# Total measurement uncertainty from a reference comparison

## Statement

A tool under test and a reference both measure $n$ films. Film $i$ has true thickness $t_i$, reference value $x_i$ and tool reading $y_i$, with

$$x_i=t_i+\delta_i,\qquad y_i=\alpha+\beta t_i+\varepsilon_i,\qquad \varepsilon_i=m_i+e_i .$$

Here $\delta_i$ is the reference error, $m_i$ is the sample-dependent bias of the tool, which stays the same when film $i$ is read again, and $e_i$ is the repeatability error, which is drawn anew at each reading. The constants $\alpha$ and $\beta\neq0$ describe the offset and scale of the tool.

**Premises.**

1. The $t_i$ are fixed numbers. The errors $\delta_i$, $m_i$ and $e_i$ have mean zero and variances $u_{\rm ref}^2$, $\sigma_m^2$ and $\sigma_e^2$. They are independent of one another and from film to film, and each kind has the same distribution for all films.
2. The standard uncertainty $u_{\rm ref}>0$ is known.
3. With the notation
$$S_{pq}=\frac1{n-1}\sum_{i=1}^n(p_i-\bar p)(q_i-\bar q),$$
the spread $S_{tt}$ tends to a limit $G>0$ as $n\to\infty$.

**Convention.** The total measurement uncertainty (TMU) is one standard deviation of $\varepsilon_i$, in the units of $y$:

$$\mathrm{TMU}^2=\tau^2=\sigma_m^2+\sigma_e^2 .$$

It describes scatter about the line $\alpha+\beta t$. The offset and scale of the tool are reported separately, through the line.

**Result.** Let $S_{xx}>u_{\rm ref}^2$ and $S_{xy}\neq0$, and define the errors-in-variables line $y=a+bx$ and its vertical residual variance by

$$b=\frac{S_{xy}}{S_{xx}-u_{\rm ref}^2},\qquad a=\bar y-b\bar x,\qquad s^2=\frac1{n-1}\sum_{i=1}^n(y_i-a-bx_i)^2 .$$

Then

$$\boxed{\;\widehat{\mathrm{TMU}}{}^2=s^2-b^2u_{\rm ref}^2=S_{yy}-b\,S_{xy}\;}$$

converges in probability to $\sigma_m^2+\sigma_e^2$. The remainder therefore contains both tool precision and sample-dependent bias.

Two further statements are proved below.

- If the estimate is positive, the same line minimises the weighted distance to the data, with the weights set by $u_{\rm ref}^2$ and by the estimate itself.
- If the errors are also Gaussian, the standard error of $\widehat{\mathrm{TMU}}{}^2$ is, to leading order for large $n$, $s^2\sqrt{2/(n-1)}$.

## Proof

### 1. Why the reference term carries the factor $b^2$

On the true line the vertical residual is

$$v_i=y_i-\alpha-\beta x_i=(\alpha+\beta t_i+\varepsilon_i)-\alpha-\beta(t_i+\delta_i)=\varepsilon_i-\beta\delta_i .$$

The true thickness has cancelled. The variance of the residual is

$$V=\operatorname{Var}(v_i)=\tau^2+\beta^2u_{\rm ref}^2-2\beta\operatorname{Cov}(\varepsilon_i,\delta_i)=\tau^2+\beta^2u_{\rm ref}^2 ,$$

because independence makes the covariance zero. A reference error is multiplied by the slope before it appears in the $y$ direction, so its variance is multiplied by the square of the slope. Solving for $\tau^2$ gives $\tau^2=V-\beta^2u_{\rm ref}^2$. The remaining steps replace the unknown line by the fitted one.

### 2. The residual variance of the fitted line

For any slope $b'$, the intercept $\bar y-b'\bar x$ makes the residuals $(y_i-\bar y)-b'(x_i-\bar x)$. Squaring and summing them gives

$$R(b')=S_{yy}-2b'S_{xy}+b'^2S_{xx}.$$

At the fitted slope, $s^2=R(b)$. The definition of $b$ can be written $bS_{xx}=S_{xy}+bu_{\rm ref}^2$, so

$$s^2=S_{yy}-2bS_{xy}+b\,(S_{xy}+bu_{\rm ref}^2)=S_{yy}-bS_{xy}+b^2u_{\rm ref}^2 .$$

Subtracting $b^2u_{\rm ref}^2$ proves the equality of the two forms in the box. It holds for every data set with $S_{xx}\neq u_{\rm ref}^2$.

### 3. Convergence

Inserting the model into the moments gives

$$\begin{aligned}
S_{xx}&=S_{tt}+2S_{t\delta}+S_{\delta\delta},\\
S_{xy}&=\beta S_{tt}+\beta S_{t\delta}+S_{t\varepsilon}+S_{\delta\varepsilon},\\
S_{yy}&=\beta^2S_{tt}+2\beta S_{t\varepsilon}+S_{\varepsilon\varepsilon}.
\end{aligned}$$

The mixed moment $S_{t\delta}=\sum_i(t_i-\bar t)\delta_i/(n-1)$ has mean zero and variance $u_{\rm ref}^2S_{tt}/(n-1)$, which tends to zero. By Chebyshev's inequality $S_{t\delta}\to0$ in probability, and the same argument gives $S_{t\varepsilon}\to0$. By the law of large numbers $S_{\delta\delta}\to u_{\rm ref}^2$, $S_{\varepsilon\varepsilon}\to\tau^2$ and $S_{\delta\varepsilon}\to0$. Therefore

$$S_{xx}\to G+u_{\rm ref}^2,\qquad S_{xy}\to\beta G,\qquad S_{yy}\to\beta^2G+\tau^2 .$$

The slope tends to $\beta G/G=\beta$, and the estimate tends to

$$S_{yy}-bS_{xy}\to\beta^2G+\tau^2-\beta\cdot\beta G=\tau^2=\sigma_m^2+\sigma_e^2 .$$

This proves the main result.

### 4. The line is the weighted errors-in-variables line

Suppose the tool variance were a known number $T>0$. The weighted errors-in-variables line minimises, over $a$, $b$ and the fitted thicknesses $\xi_i$,

$$\sum_i\left[\frac{(x_i-\xi_i)^2}{u_{\rm ref}^2}+\frac{(y_i-a-b\xi_i)^2}{T}\right].$$

Put $r_i=y_i-a-bx_i$ and $z_i=\xi_i-x_i$. Each term becomes $z_i^2/u_{\rm ref}^2+(r_i-bz_i)^2/T$, a convex quadratic in $z_i$. Setting its derivative to zero gives

$$z_i=\frac{bu_{\rm ref}^2r_i}{T+b^2u_{\rm ref}^2},\qquad\text{with minimum}\qquad \frac{r_i^2}{T+b^2u_{\rm ref}^2}.$$

The denominator is common to all films, so for fixed $b$ the best intercept is $a=\bar y-b\bar x$. With $\lambda=T/u_{\rm ref}^2$, what remains is to minimise

$$Q(b)=\frac{R(b)}{\lambda+b^2}.$$

Setting $Q'(b)=0$ and cancelling the terms in $b^3$ gives

$$b^2S_{xy}+b(\lambda S_{xx}-S_{yy})-\lambda S_{xy}=0. \tag{A}$$

The product of the two roots is $-\lambda<0$, so there is one root of each sign. The minimiser is the root with the sign of $S_{xy}$, for three reasons:

- $Q(b)\to S_{xx}$ as $|b|\to\infty$, while $Q(b)-S_{xx}=(S_{yy}-\lambda S_{xx}-2bS_{xy})/(\lambda+b^2)$ is negative for large $|b|$ with $bS_{xy}>0$. Hence the minimum is attained at a finite slope.
- $Q(b)-Q(-b)=-4bS_{xy}/(\lambda+b^2)$ is negative when $bS_{xy}>0$.
- $b=0$ does not solve (A).

Now require that the assumed tool variance agree with the one recovered from the residuals: $T=R(b)-b^2u_{\rm ref}^2$. Inserting $\lambda=T/u_{\rm ref}^2$ into the left side of (A) and collecting terms factorises it:

$$\frac{R(b)}{u_{\rm ref}^2}\left[b\,(S_{xx}-u_{\rm ref}^2)-S_{xy}\right]=0 .$$

Since $R(b)=T+b^2u_{\rm ref}^2>0$, the bracket must vanish. This gives $b=S_{xy}/(S_{xx}-u_{\rm ref}^2)$, the slope of the main result. Conversely, that slope solves (A) with its own $T$ and has the sign of $S_{xy}$, so it is the minimiser whenever $T=S_{yy}-bS_{xy}>0$. No prior value of the tool variance is needed.

### 5. Standard error

Completing the square in $R(b')-b'^2u_{\rm ref}^2$ gives, for any $b'$,

$$R(b')-b'^2u_{\rm ref}^2=\widehat{\mathrm{TMU}}{}^2+(S_{xx}-u_{\rm ref}^2)(b'-b)^2 .$$

Set $b'=\beta$. Then $R(\beta)=S_{vv}$, because $y_i-\beta x_i$ and $v_i$ differ by a constant. With $\tau^2=V-\beta^2u_{\rm ref}^2$ this becomes

$$\widehat{\mathrm{TMU}}{}^2-\tau^2=(S_{vv}-V)-(S_{xx}-u_{\rm ref}^2)(b-\beta)^2 .$$

For Gaussian errors, $(n-1)S_{vv}/V$ has a chi-square distribution with $n-1$ degrees of freedom and hence variance $2(n-1)$. So $S_{vv}$ has standard deviation $V\sqrt{2/(n-1)}$, of order $n^{-1/2}$.

The slope error is

$$b-\beta=\frac{S_{tv}+(S_{\delta v}+\beta u_{\rm ref}^2)}{S_{xx}-u_{\rm ref}^2}.$$

Since $\operatorname{Cov}(\delta_i,v_i)=-\beta u_{\rm ref}^2$, both terms of the numerator have mean zero. Their variances are $VS_{tt}/(n-1)$ and $(u_{\rm ref}^2V+\beta^2u_{\rm ref}^4)/(n-1)$. The slope error is thus of order $n^{-1/2}$ and its square is of order $n^{-1}$, one half power smaller than the first term. Replacing $V$ by $s^2$, which converges to it, gives the stated standard error.

## Consequences

**Separating precision from bias.** Repeated readings of one film share $\alpha+\beta t_i+m_i$. Their differences contain repeatability errors alone, so the pooled variance within films estimates $\sigma_e^2$. If one reading per film enters the regression, then

$$\sigma_m^2=\mathrm{TMU}^2-\sigma_e^2 .$$

If the mean of $r$ readings enters instead, the regression yields $\sigma_m^2+\sigma_e^2/r$. Averaging reduces the second term and leaves the first.

**A common scale error of the reference.** Rutherford backscattering (RBS) can serve as a thickness reference by converting an areal density to a thickness with one film density for all films. An error in that density multiplies all reference thicknesses by a common factor $g\neq0$. Let $t_i'=gt_i$ and $x_i=t_i'+\delta_i$. Then $y_i=\alpha+(\beta/g)t_i'+\varepsilon_i$, which has the original form with slope $\beta/g$. The common factor changes the slope and leaves $\mathrm{TMU}$ unchanged. Accordingly, $u_{\rm ref}$ contains the independent film-to-film part of the reference error, in the units of $x$, and not the common part.

**An ordinary least-squares line.** Its slope $S_{xy}/S_{xx}$ tends to $\kappa\beta$ with $\kappa=G/(G+u_{\rm ref}^2)<1$. Its residual variance tends to $\tau^2+\kappa\beta^2u_{\rm ref}^2$. Subtracting the squared slope times $u_{\rm ref}^2$ then leaves

$$\tau^2+\kappa(1-\kappa)\beta^2u_{\rm ref}^2>\tau^2 .$$

The subtraction in the main result therefore belongs with the errors-in-variables slope.

## Numerical illustration: TaN thickness by inline XRF and RBS

A model data set contains 10 TaN films. The reference $x$ is the RBS thickness and $y$ is a single inline X-ray fluorescence (XRF) reading.

| Film | $x$ (nm) | $y$ (nm) |
|---|---|---|
| 1 | 3.2 | 3.4 |
| 2 | 3.7 | 4.2 |
| 3 | 5.1 | 4.4 |
| 4 | 6.3 | 5.9 |
| 5 | 6.6 | 7.0 |
| 6 | 8.2 | 7.4 |
| 7 | 8.9 | 8.1 |
| 8 | 10.4 | 9.8 |
| 9 | 10.7 | 10.4 |
| 10 | 11.9 | 10.9 |

The independent RBS uncertainty is an assumed $u_{\rm ref}$ of 0.2 nm, and the XRF repeatability is an assumed $\sigma_e$ of 0.12 nm. Both are standard deviations, and the results below belong to this model.

**Moments.** The data give $S_{xx}$ = 9.0444 nm², $S_{xy}$ = 7.9622 nm² and $S_{yy}$ = 7.1694 nm².

**Line.** The slope $b=S_{xy}/(S_{xx}-u_{\rm ref}^2)$ is 0.88425, and the intercept $a=\bar y-b\bar x$ is 0.518 nm.

**Subtraction.** The vertical residual variance $s^2$ is 0.1601 nm². The reference contributes $b^2u_{\rm ref}^2$ = 0.03128 nm². The difference is

$\widehat{\mathrm{TMU}}{}^2$ = 0.1288 nm², so $\widehat{\mathrm{TMU}}$ = 0.359 nm.

The leading-order standard error of $\widehat{\mathrm{TMU}}{}^2$, with Gaussian errors, is 0.0755 nm².

**Separation.** Removing $\sigma_e^2$ leaves a sample-dependent bias variance of 0.114 nm², or $\sigma_m$ = 0.338 nm. In this model data set the estimated sample-dependent bias is larger than the repeatability error, and the total measurement uncertainty of the XRF reading is 0.359 nm at one standard deviation.

The estimated TMU falls ever more steeply as the assumed $u_{\rm ref}$ is raised, while the residual scatter $s$ hardly changes. Both are plotted for the same ten films, with the line refitted at each $u_{\rm ref}$ and $\sigma_e$ held at 0.12 nm. Where the TMU curve meets $\sigma_e$, at $u_{\rm ref}$ = 0.429 nm, the estimate leaves no sample-dependent bias.

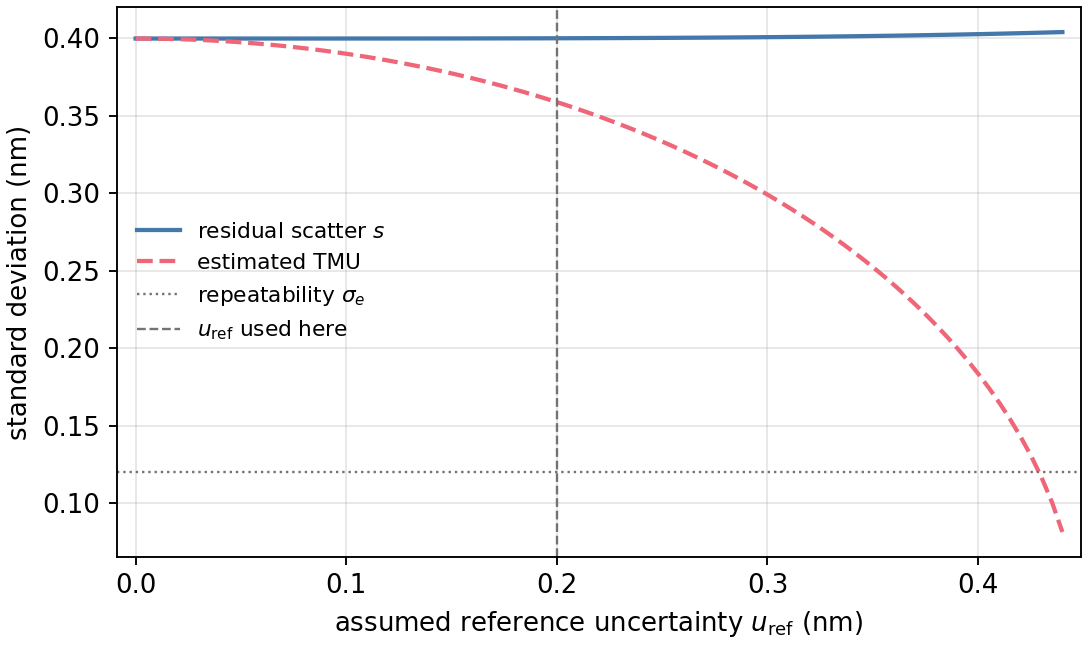

